\section{Spin polarisation, lifetime and diffusion constant from a non-local Fe/MgO/n-Si device}

Two Fe/MgO tunnel contacts lie at $x=0$ (injector) and $x=L$ (detector) on a long n-type Si channel at 300 K. A current $I$ enters the channel at the injector and leaves it at a remote contact on the side $x<0$. The voltage $V$ is taken between the detector and a remote reference contact on the side $x>L$, where no charge current flows. The task is to infer the tunnel spin polarisation $P$, the spin diffusion length $\lambda$, the spin lifetime $\tau$ and the diffusion constant $D$ from readings of $V/I$.

\subsection*{Premises and conventions}

The channel has resistivity $\rho$ and cross-section $A$, and all quantities are uniform over the cross-section. The contacts are narrow compared with $L$ and $\lambda$, and their resistances are large compared with $\rho\lambda/A$, so that they do not drain the spin accumulation. Both contacts have the same polarisation
\begin{equation}
P=\frac{G_\uparrow-G_\downarrow}{G_\uparrow+G_\downarrow},
\end{equation}
where $G_\uparrow$ and $G_\downarrow$ are the tunnel conductances for the two spin directions along the magnetisation. The magnetisations are collinear and in the plane, and they stay there when a field $B$ is applied normal to the plane.

Let $V_\uparrow$ and $V_\downarrow$ be the electrochemical potentials of the two spin species divided by $-e$. The spin voltage is $v=(V_\uparrow-V_\downarrow)/2$. Each species carries half of the conductivity, so the spin current $I_\uparrow-I_\downarrow$ equals $-(A/\rho)\,dv/dx$. The spin voltage and the ohmic drop over one length $\lambda$ are taken as small against $k_BT/e$; the equations are then linear in $I$, and drift of the accumulated spins drops out. This premise is checked at the end.

\subsection*{The signal}

In a normal field the accumulated spins precess in the plane. Their components along the injector magnetisation and perpendicular to it are combined into $S=v_\parallel+i v_\perp$. The steady state obeys
\begin{equation}
D\frac{d^2S}{dx^2}-\frac{S}{\tau}+i\omega S=0,\qquad \omega=\frac{g\mu_B B}{\hbar}.
\end{equation}
With $\lambda^2=D\tau$, $u=\omega\tau$ and $q=\sqrt{1-iu}$, where the root has a positive real part, the solution that decays on both sides is $S=S_0\exp(-q|x|/\lambda)$. The injected spin current $PI$ splits equally between the two sides, which gives
\begin{equation}
\frac{A}{\rho}\,\frac{q}{\lambda}\,S_0=\frac{PI}{2},\qquad S_0=\frac{PI}{2}\,\frac{\rho\lambda}{Aq}.
\end{equation}
The detector carries no net current. Its potential therefore differs from the mean potential $(V_\uparrow+V_\downarrow)/2$ by $P$ times the component of the spin voltage along its own magnetisation. The mean potential is constant for $x>0$, and the reference contact reads it where $S$ has decayed. Hence
\begin{equation}
\frac{V}{I}=\pm\frac{P^2}{2}\,\frac{\rho\lambda}{A}\,\mathrm{Re}\,\frac{e^{-qL/\lambda}}{q},
\end{equation}
with the upper sign for parallel and the lower sign for antiparallel magnetisations. The parallel value minus the antiparallel value, called $\Delta$ from here on, is
\begin{equation}
\Delta(L,B)=\frac{P^2\rho\lambda}{A}\,\mathrm{Re}\,\frac{e^{-qL/\lambda}}{q},\qquad
\Delta(L,0)=\frac{P^2\rho\lambda}{A}\,e^{-L/\lambda}.
\label{eq:delta}
\end{equation}
A spin-independent background that is the same in both configurations cancels in $\Delta$.

\subsection*{The readings}

The following data were made for this exercise and are rounded as readings would be. Two devices share one channel type, of width 20~$\mu$m and thickness 80 nm, and differ in the contact separation. The resistivity is 0.0020 $\pm$ 0.0001~$\Omega\,$cm, and the current is 0.1 mA.

\begin{center}
\begin{tabular}{lll}
Quantity & Condition & Reading \\ \hline
$\Delta_1$ & $L_1=$ 1.0~$\mu$m, $B=0$ & 0.333 $\pm$ 0.005~$\Omega$ \\
$\Delta_2$ & $L_2=$ 2.0~$\mu$m, $B=0$ & 0.110 $\pm$ 0.003~$\Omega$ \\
$B_0$, lowest field with $\Delta=0$ & $L_2$ & 5.5 $\pm$ 0.1 mT \\
$\Delta_3$ & $L_2$, $B=$ 3.0 mT & 0.052 $\pm$ 0.003~$\Omega$
\end{tabular}
\end{center}

The errors are independent standard deviations. The lengths, the width, the thickness and the fields at which $\Delta$ is read are taken as free of error. The $g$ factor of the channel electrons is an assumed parameter, $g=$ 2. The first three readings fix the parameters, and $\Delta_3$ is kept back as a test.

\subsection*{Step 1: diffusion length and polarisation}

The ratio of the two zero-field readings contains neither $P$ nor $\rho/A$. With $r=\ln(\Delta_1/\Delta_2)$,
\begin{equation}
\lambda=\frac{L_2-L_1}{r}.
\label{eq:lambda}
\end{equation}
Here $r=$ 1.11, so $\lambda=$ 0.903~$\mu$m. The amplitude then gives the polarisation,
\begin{equation}
P^2=\frac{A\,\Delta_1}{\rho\lambda}\,e^{L_1/\lambda}.
\label{eq:pol}
\end{equation}
The spin resistance $\rho\lambda/A$ is 11.3~$\Omega$, and the positive root is $P=$ 0.299. The sign of $P$ is not determined, because $\Delta$ depends on $P^2$.

\subsection*{Step 2: lifetime from the zero of the Hanle curve}

The zero-field readings contain $D$ and $\tau$ in the product $D\tau$ alone. The field supplies the missing time scale. Write $q=a-ib$ and $m=\sqrt{1+u^2}$. Squaring $q$ and comparing real and imaginary parts gives
\begin{equation}
a=\sqrt{\frac{m+1}{2}},\qquad b=\sqrt{\frac{m-1}{2}},\qquad 2ab=u
\end{equation}
for $u\ge 0$. The modulus of $q$ is $\sqrt m$ and its phase is $-\tfrac12\arctan u$. With $\ell=L_2/\lambda$ the line shape becomes
\begin{equation}
\mathrm{Re}\,\frac{e^{-\ell q}}{q}=\frac{e^{-\ell a}}{\sqrt m}\cos\Phi,\qquad
\Phi=\ell b+\tfrac12\arctan u.
\end{equation}
The factor in front of the cosine has no zero. Since $db/du=u/(4mb)=(a/2)/m$, the phase has the slope
\begin{equation}
\frac{\partial\Phi}{\partial u}=\frac12\left(\frac{\ell a}{m}+\frac{1}{m^2}\right)=\frac12\,\frac{1+\ell a m}{m^2}>0.
\label{eq:slope}
\end{equation}
The phase starts from zero at $u=0$ and grows without bound, so the lowest zero corresponds to one value $u_0$, fixed by
\begin{equation}
\ell b(u_0)+\tfrac12\arctan u_0=\frac{\pi}{2}.
\label{eq:zero}
\end{equation}
For $\ell=$ 2.22 the numerical solution is $u_0=$ 1.16. The lifetime and the diffusion constant follow as
\begin{equation}
\tau=\frac{\hbar u_0}{g\mu_B B_0},\qquad D=\frac{\lambda^2}{\tau}.
\end{equation}
Their values are $\tau=$ 1.20 ns and $D=$ 6.80 cm$^2$/s. A different assumed $g$ would change $\tau$ as $1/g$ and $D$ as $g$, while $\lambda$ and $P$ would stay the same.

\subsection*{Step 3: how the errors carry through}

Errors are propagated to first order. Let $\epsilon_1$, $\epsilon_2$, $\epsilon_\rho$ and $\epsilon_B$ be the relative standard deviations of $\Delta_1$, $\Delta_2$, $\rho$ and $B_0$. The change of $r$ is $\delta r=\delta\Delta_1/\Delta_1-\delta\Delta_2/\Delta_2$, and $\delta\lambda/\lambda=-\delta r/r$. Therefore
\begin{equation}
\frac{\sigma_\lambda}{\lambda}=\frac{\sqrt{\epsilon_1^2+\epsilon_2^2}}{r}.
\end{equation}
The reading $\Delta_2$ has the larger relative error and so contributes the larger part.

For the polarisation, $\lambda$ is eliminated from (\ref{eq:pol}) by means of (\ref{eq:lambda}):
\begin{equation}
P^2=\frac{A\,r\,\Delta_1}{\rho\,(L_2-L_1)}\exp\!\left(\frac{L_1 r}{L_2-L_1}\right).
\end{equation}
The quantities with errors are now $\Delta_1$, $\Delta_2$ and $\rho$, and these errors are independent. The logarithmic derivative gives
\begin{equation}
\frac{\delta P}{P}=\frac12\left[\left(\frac1r+\frac{L_2}{L_2-L_1}\right)\frac{\delta\Delta_1}{\Delta_1}
-\left(\frac1r+\frac{L_1}{L_2-L_1}\right)\frac{\delta\Delta_2}{\Delta_2}-\frac{\delta\rho}{\rho}\right].
\end{equation}
The three independent terms add in quadrature:
\begin{equation}
\frac{\sigma_P}{P}=\frac12\sqrt{\left(\frac1r+\frac{L_2}{L_2-L_1}\right)^2\epsilon_1^2
+\left(\frac1r+\frac{L_1}{L_2-L_1}\right)^2\epsilon_2^2+\epsilon_\rho^2}.
\end{equation}
Under the root, the terms from $\Delta_1$, $\Delta_2$ and $\rho$ have the magnitudes 4.4, 5.2 and 5.0 per cent before squaring.

The lifetime depends on $\lambda$ through $\ell$, with $\delta\ell/\ell=-\delta\lambda/\lambda$. Varying (\ref{eq:zero}) and using (\ref{eq:slope}) gives
\begin{equation}
b\,\delta\ell+\frac12\,\frac{1+\ell a m}{m^2}\,\delta u_0=0.
\end{equation}
With $u_0=2ab$ this becomes
\begin{equation}
\frac{\delta u_0}{u_0}=k\,\frac{\delta\lambda}{\lambda},\qquad
k=\frac{\ell m^2}{a\,(1+\ell a m)},
\end{equation}
where $a$ and $m$ are taken at $u_0$. Consequently
\begin{equation}
\frac{\delta\tau}{\tau}=k\frac{\delta\lambda}{\lambda}-\frac{\delta B_0}{B_0},\qquad
\frac{\delta D}{D}=(2-k)\frac{\delta\lambda}{\lambda}+\frac{\delta B_0}{B_0}.
\end{equation}
The errors of $\lambda$ and $B_0$ are independent, so
\begin{equation}
\frac{\sigma_\tau}{\tau}=\sqrt{k^2\frac{\sigma_\lambda^2}{\lambda^2}+\epsilon_B^2},\qquad
\frac{\sigma_D}{D}=\sqrt{(2-k)^2\frac{\sigma_\lambda^2}{\lambda^2}+\epsilon_B^2}.
\end{equation}
Here $k=$ 0.959. The resistivity does not enter $\lambda$, $\tau$ or $D$, so its error affects $P$ alone.

The inferred parameters are

\begin{center}
\begin{tabular}{ll}
Parameter & Value \\ \hline
$\lambda$ & 0.903 $\pm$ 0.025~$\mu$m \\
$P$ & 0.299 $\pm$ 0.013 \\
$\tau$ & 1.20 $\pm$ 0.04 ns \\
$D$ & 6.80 $\pm$ 0.23 cm$^2$/s
\end{tabular}
\end{center}

The relative error of $D$ is 3.4 per cent. Inserting the errors of $\lambda$ and $\tau$ into $D=\lambda^2/\tau$ as if they were independent would give 6.5 per cent. The larger figure is wrong because a longer inferred $\lambda$ brings a longer inferred $\tau$, and the two changes partly cancel in $D$.

\subsection*{Step 4: the reading kept back}

At fixed $\ell$, the value of $u$ scales with the field, so $u_3=u_0B_3/B_0=$ 0.632 at the field $B_3=$ 3.0 mT. Equation (\ref{eq:delta}) then predicts $\Delta_3=$ 0.0531~$\Omega$. The reading is 0.052~$\Omega$, and the difference is smaller than its standard deviation of 0.003~$\Omega$. The line shape thus agrees with a reading that had no part in fixing the parameters.

The field $B$ is varied in the plot of $\Delta(L_2,B)$ from (\ref{eq:delta}), with $L_2=$ 2.0~$\mu$m, the given $\rho$ and $A$, and $\lambda$, $P$ and $\tau$ held at their inferred values. The curve starts at $\Delta_2$, passes close to the reading kept back at 3.0 mT, and changes sign at $B_0=$ 5.5 mT.

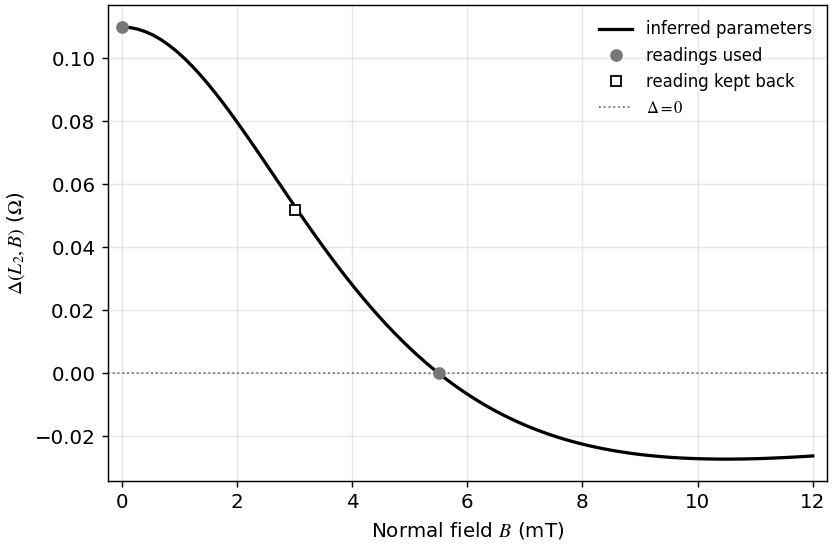

The premise of linearity can now be checked. At the injector and zero field the spin voltage is $(PI/2)(\rho\lambda/A)=$ 0.169 mV, and the ohmic drop over one length $\lambda$ is $I\rho\lambda/A=$ 1.13 mV. Both are less than a tenth of $k_BT/e=$ 25.9 mV.